# Confocal ellipsoidal coordinates and depolarization factors

## The problem

The ellipsoid $x^2/a^2+y^2/b^2+z^2/c^2\le 1$ has permittivity $\varepsilon_i$ and lies in an unbounded host of permittivity $\varepsilon_h$. Both media are linear, isotropic and homogeneous, both permittivities are positive, and there is no free charge. We use SI units and write $\varepsilon=\varepsilon_i/\varepsilon_h$ and $\mathbf E=-\nabla\phi$.

A static uniform field $E_0$ is applied along $x$. The potential obeys Laplace's equation in each medium, and $\phi+E_0x\to0$ at infinity. On the surface, with $\partial_n$ the outward normal derivative,

$$\phi_{\rm in}=\phi_{\rm out},\qquad \varepsilon\,\partial_n\phi_{\rm in}=\partial_n\phi_{\rm out}.\tag{1}$$

Define $Q(s)=(s+a^2)(s+b^2)(s+c^2)$ and $R(s)=\sqrt{Q(s)}$. We shall prove twice that the interior field is uniform, points along $x$, and has the value

$$E_{\rm in}=\frac{E_0}{1+N_a(\varepsilon-1)},\qquad N_a=\frac{abc}{2}\int_0^\infty\frac{ds}{(s+a^2)R(s)}.\tag{2}$$

The depolarization factors $N_b$ and $N_c$ have $s+b^2$ and $s+c^2$ in place of the factor $s+a^2$ in front of $R$. We shall also prove that $N_a+N_b+N_c=1$. At each prompt, work out your answer before reading on.

> **Predict.** If a trial potential meets all the conditions, can there be a second solution?

The difference $w$ of two solutions satisfies (1), is harmonic in each medium, and falls at least as fast as $1/r$. Green's first identity then gives $\varepsilon_i\int_{\rm in}|\nabla w|^2\,dV+\varepsilon_h\int_{\rm out}|\nabla w|^2\,dV=0$, because the interface terms cancel. With positive permittivities $w$ is constant, and hence zero. The solution is unique.

## Route 1: separation of variables

### Build the coordinates

Take $a>b>c$ and a point with $xyz\ne0$. Consider the following equation for $s$:

$$\frac{x^2}{s+a^2}+\frac{y^2}{s+b^2}+\frac{z^2}{s+c^2}=1.\tag{3}$$

> **Predict.** How many real roots are there, and where do they lie?

The left side falls from $+\infty$ to $-\infty$ between neighbouring poles, and from $+\infty$ to $0$ for $s>-c^2$. There are therefore three roots,

$$\xi>-c^2>\eta>-b^2>\zeta>-a^2.$$

These are the confocal ellipsoidal coordinates. Surfaces of constant $\xi$ are ellipsoids, and those of constant $\eta$ and $\zeta$ are hyperboloids of one and two sheets. The body's surface is $\xi=0$, and $\xi/r^2\to1$ far away.

One minus the left side of (3), multiplied by $Q(s)$, is a cubic with leading coefficient 1 and these three roots. Thus

$$1-\frac{x^2}{s+a^2}-\frac{y^2}{s+b^2}-\frac{z^2}{s+c^2}=\frac{(s-\xi)(s-\eta)(s-\zeta)}{Q(s)}.\tag{4}$$

The residue at $s=-a^2$ gives

$$x^2=\frac{(\xi+a^2)(\eta+a^2)(\zeta+a^2)}{(a^2-b^2)(a^2-c^2)},\qquad \frac{\partial x}{\partial\xi}=\frac{x}{2(\xi+a^2)},\tag{5}$$

and cyclic exchange of $a,b,c$ gives $y$ and $z$.

### Find the metric

> **Predict.** What follows from subtracting (3) at $s=\xi$ from (3) at $s=\eta$?

Let $\sum$ run over the pairs $(x,a)$, $(y,b)$, $(z,c)$. The difference is

$$(\xi-\eta)\sum\frac{x^2}{(\xi+a^2)(\eta+a^2)}=0.$$

By (5), this sum is $4\,\partial_\xi\mathbf r\cdot\partial_\eta\mathbf r$. The same argument holds for the other pairs, so the coordinates are orthogonal. Differentiating (4) with respect to $s$ at $s=\xi$ gives the scale factor $h_\xi=|\partial_\xi\mathbf r|$:

$$h_\xi^2=\frac14\sum\frac{x^2}{(\xi+a^2)^2}=\frac{(\xi-\eta)(\xi-\zeta)}{4Q(\xi)}.$$

Cyclic exchange of $\xi,\eta,\zeta$ gives $h_\eta$ and $h_\zeta$. It follows that $h_\eta h_\zeta/h_\xi$ equals $R(\xi)$ times a function of $\eta$ and $\zeta$. For a function $g(\xi)$, the Laplacian in orthogonal coordinates reduces to

$$\nabla^2g=\frac{1}{h_\xi h_\eta h_\zeta}\,\partial_\xi\!\left(\frac{h_\eta h_\zeta}{h_\xi}\,g'\right)=\frac{1}{h_\xi^2}\left(g''+\frac{R'}{R}\,g'\right).$$

### Separate

> **Predict.** Which dependence on $\eta$ and $\zeta$ lets the disturbance match the applied potential over the whole surface?

By (5), $x$ is a product of one function of each coordinate. Keep its $\eta$ and $\zeta$ factors and try $x\,g(\xi)$. Since $\nabla^2x=0$ and $\nabla x\cdot\nabla g=g'\,\partial_\xi x/h_\xi^2$,

$$\nabla^2(xg)=\frac{x}{h_\xi^2}\left[g''+\left(\frac{R'}{R}+\frac{1}{\xi+a^2}\right)g'\right].$$

The bracket vanishes when $(\xi+a^2)R\,g'$ is constant. Two independent solutions are $g=1$ and

$$g=I_a(\xi)=\int_\xi^\infty\frac{ds}{(s+a^2)R(s)}.$$

At large distance $xI_a$ behaves as $2x/(3r^3)$ and so tends to zero. With constants $E_{\rm in}$ and $C$, we therefore take

$$\phi_{\rm in}=-E_{\rm in}x,\qquad \phi_{\rm out}=-E_0x+C\,x\,I_a(\xi).$$

### Match

> **Predict.** The normal derivative is $h_\xi^{-1}\partial_\xi$, and $h_\xi$ varies over the surface. Can two constants satisfy (1) at every point?

They can, because both $h_\xi$ and $x$ cancel. Continuity of the potential gives

$$E_{\rm in}=E_0-C\,I_a(0).$$

At $\xi=0$ we have $\partial_\xi x=x/(2a^2)$ and $I_a'=-1/(a^3bc)$. The second condition in (1), multiplied by $-2a^2h_\xi/x$, becomes

$$\varepsilon E_{\rm in}=E_0-C\,I_a(0)+\frac{2C}{abc}.$$

Subtraction gives $C=\tfrac12abc\,(\varepsilon-1)E_{\rm in}$. Since $N_a=\tfrac12abc\,I_a(0)$, continuity now reads $E_{\rm in}=E_0-N_a(\varepsilon-1)E_{\rm in}$, which is (2).

> **Predict.** What does the integrand become when the three factors are added?

Logarithmic differentiation gives $\sum 1/(s+a^2)=2R'/R$, so the integrand is a total derivative:

$$N_a+N_b+N_c=abc\int_0^\infty\frac{R'}{R^2}\,ds=\frac{abc}{R(0)}=1.$$

## Route 2: Coulomb's law along rays

### Replace the body by dipoles

Write the displacement as $\mathbf D=\varepsilon_h\mathbf E+\mathbf P$. The excess polarization $\mathbf P$ is $\varepsilon_h(\varepsilon-1)\mathbf E$ inside the body and zero outside. Try a uniform $\mathbf P=P\hat{\mathbf x}$, with $P$ to be determined. Its potential is a superposition of dipole potentials,

$$\phi_P(\mathbf r)=\frac{1}{4\pi\varepsilon_h}\int_{\rm body}\frac{\mathbf P\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,d^3r'.$$

By Gauss's law, the total potential $-E_0x+\phi_P$ makes $\mathbf D$ divergence-free, with a continuous normal component. This potential is also continuous and has the required behaviour at infinity.

> **Predict.** For an interior point $\mathbf r$, which integration variables remove the singularity?

Use spherical coordinates centred on that point: $\mathbf r'=\mathbf r+\rho\,\mathbf n$, with $\mathbf n$ a unit vector. The volume element $\rho^2\,d\rho\,d\Omega$ cancels the inverse square, leaving

$$\phi_P=-\frac{P}{4\pi\varepsilon_h}\oint n_x\,\ell(\mathbf n)\,d\Omega,\tag{6}$$

where $\ell$ is the distance to the surface along $\mathbf n$. Putting $\mathbf r+\ell\mathbf n$ into the equation of the surface gives $A\ell^2+2B\ell-K=0$, with

$$A=\frac{n_x^2}{a^2}+\frac{n_y^2}{b^2}+\frac{n_z^2}{c^2},\qquad B=\frac{xn_x}{a^2}+\frac{yn_y}{b^2}+\frac{zn_z}{c^2},$$

$$K=1-\frac{x^2}{a^2}-\frac{y^2}{b^2}-\frac{z^2}{c^2}>0.$$

The positive root is

$$\ell=-\frac BA+\frac{\sqrt{B^2+AK}}{A}.$$

### Use parity

> **Predict.** The square root is nonlinear in the position. How can $\phi_P$ be linear?

Under $\mathbf n\to-\mathbf n$ the square-root term is even and $n_x$ is odd, so their product integrates to zero in (6). In the remaining term, the parts containing $n_xn_y$ and $n_xn_z$ vanish by the reflections $n_y\to-n_y$ and $n_z\to-n_z$. Hence

$$\phi_P=\frac{P}{\varepsilon_h}M_a\,x,\qquad M_a=\frac{1}{4\pi}\oint\frac{n_x^2/a^2}{A}\,d\Omega.\tag{7}$$

The field of the dipoles is the uniform field $-M_aP/\varepsilon_h$ along $x$. The trial polarization therefore satisfies $P=\varepsilon_h(\varepsilon-1)E_{\rm in}$ at every interior point, provided that

$$E_{\rm in}=E_0-M_a(\varepsilon-1)E_{\rm in}.$$

Define $M_b$ and $M_c$ with the numerators $n_y^2/b^2$ and $n_z^2/c^2$. The three numerators add up to $A$, so $M_a+M_b+M_c=1$. Each factor is positive and thus lies between 0 and 1.

### Reduce the angular integral

> **Predict.** The integrand of (7) is unchanged when $\mathbf n$ is rescaled. How can that turn it into a product of one-dimensional integrals?

Extend $\mathbf n$ to a dimensionless vector $\mathbf k$ of any length, and weight the integrand with $e^{-k^2}$. Because $\int_0^\infty k^2e^{-k^2}dk=\sqrt\pi/4$,

$$M_a=\pi^{-3/2}\int\frac{k_x^2}{a^2A(\mathbf k)}\,e^{-k^2}\,d^3k.$$

Insert $1/A=\int_0^\infty e^{-sA}\,ds$. The integrand is non-negative, so Tonelli's theorem lets us integrate over $\mathbf k$ first. That integral factorizes into Gaussians:

$$\int k_x^2\,e^{-k_x^2(1+s/a^2)}\,dk_x=\frac{\sqrt\pi\,a^3}{2(s+a^2)^{3/2}},\qquad \int e^{-k_y^2(1+s/b^2)}\,dk_y=\frac{\sqrt\pi\,b}{\sqrt{s+b^2}}.$$

The $k_z$ integral is the second of these with $c$ in place of $b$. Multiplying the three gives

$$M_a=\frac{abc}{2}\int_0^\infty\frac{ds}{(s+a^2)R(s)}=N_a,$$

which completes the second proof of (2) and of the sum rule.

## What each route assumes

**Both routes** assume a static uniform applied field, a sharp ellipsoidal boundary, an unbounded host, no free charge, and linear, isotropic, homogeneous media. Both start from a trial form and use uniqueness, which we proved for positive permittivities. Positivity also keeps the denominator $(1-N_a)+N_a\varepsilon$ above zero. By linearity, a field applied in a general direction is treated component by component, each with its own factor.

**Route 1** assumes three distinct semi-axes, since (5) and its cyclic partners divide by differences of their squares. The coordinates label the points of one open octant, and the potential extends across the coordinate planes by continuity. The trial form is $x\,g(\xi)$, and the boundary conditions are imposed explicitly. This route also delivers the exterior potential as a single integral.

**Route 2** assumes Coulomb's law in the host and a uniform trial polarization. It uses convexity, so that each ray leaves the body once, and the quadratic equation of the surface, which makes the odd part of $\ell$ linear in position. It places no condition on the ordering of the semi-axes, so it covers spheroids and spheres directly.

## Application: a nanocrystal in a memory oxide

Model an uncharged semiconductor nanocrystal without free carriers as an oblate spheroid, $a=b>c$, in an unbounded oxide. The assumed relative permittivities are 12 for the crystal and 4 for the oxide, so $\varepsilon=$ 3.0. The short semi-axis is 2 nm, and a field of 0.2 V/nm is applied along it.

Put $q=\sqrt{a^2/c^2-1}$ and substitute $s+c^2=c^2u^2$ in the integral for $N_c$:

$$N_c=(1+q^2)\int_1^\infty\frac{du}{u^2(u^2+q^2)}=\frac{1+q^2}{q^3}\,(q-\arctan q).$$

The sum rule gives $N_a=N_b=(1-N_c)/2$. For a sphere the three factors are equal, so each is $1/3$.

> **Predict.** Does widening the crystal at fixed $c$ raise or lower the oxide field at its pole, $z=c$?

In the angular form of $N_c$, increasing $a$ and $b$ reduces $A$ and leaves the numerator unchanged. Hence $N_c$ grows, and for $\varepsilon>1$ the interior field falls. At the pole the field is normal to the surface, so (1) gives the oxide field there as $\varepsilon E_{\rm in}$, which falls too. The model gives:

| $a$ (nm) | $N_c$ | $N_a$ | $E_{\rm in}$ (V/nm) | Oxide field at the pole (V/nm) |
|---|---|---|---|---|
| 2 | 1/3 | 1/3 | 0.120 | 0.360 |
| 4 | 0.527 | 0.236 | 0.0974 | 0.292 |
| 10 | 0.750 | 0.125 | 0.0800 | 0.240 |

As $a/c\to\infty$, $N_c\to1$, so the interior field tends to $E_0/\varepsilon$ and the oxide field at the pole tends to $E_0$.

How quickly do the two fields approach these limits as the crystal widens? The plot shows both against $a$, on a logarithmic axis, for $c=$ 2 nm, $\varepsilon=$ 3.0 and $E_0=$ 0.2 V/nm. They fall steadily from their values for the sphere and approach the limits slowly from above: at $a=$ 10 nm each still exceeds its limit by 20 percent.

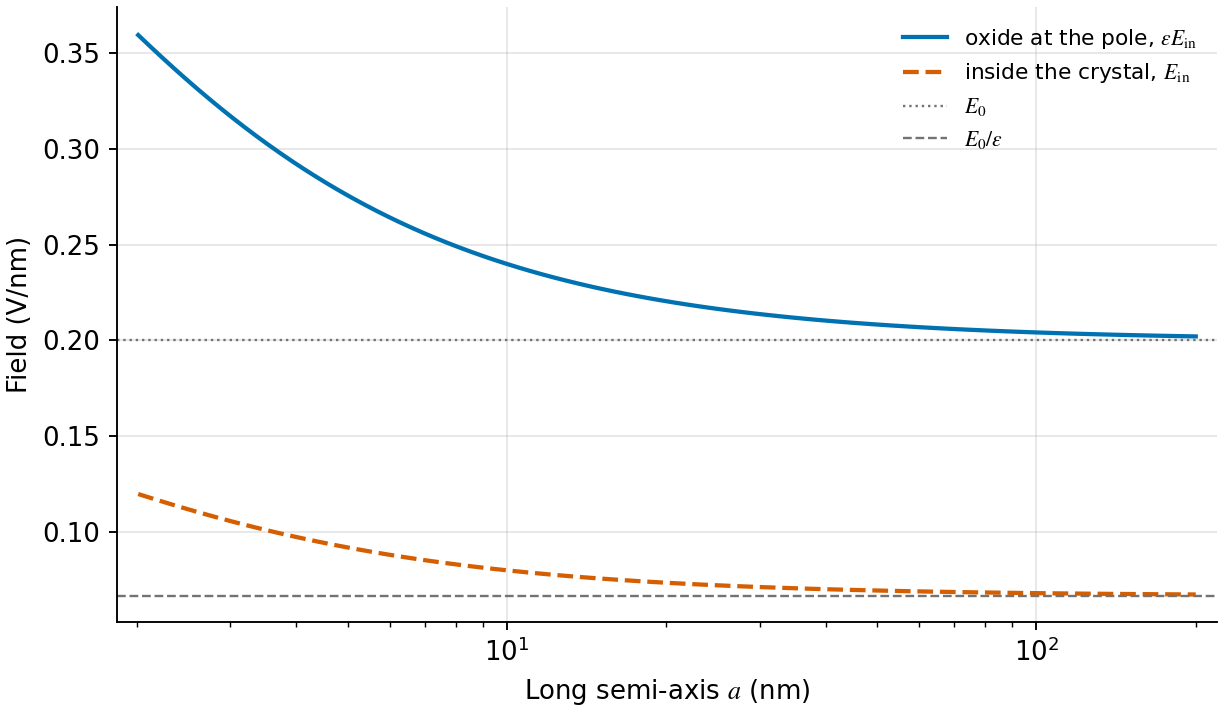

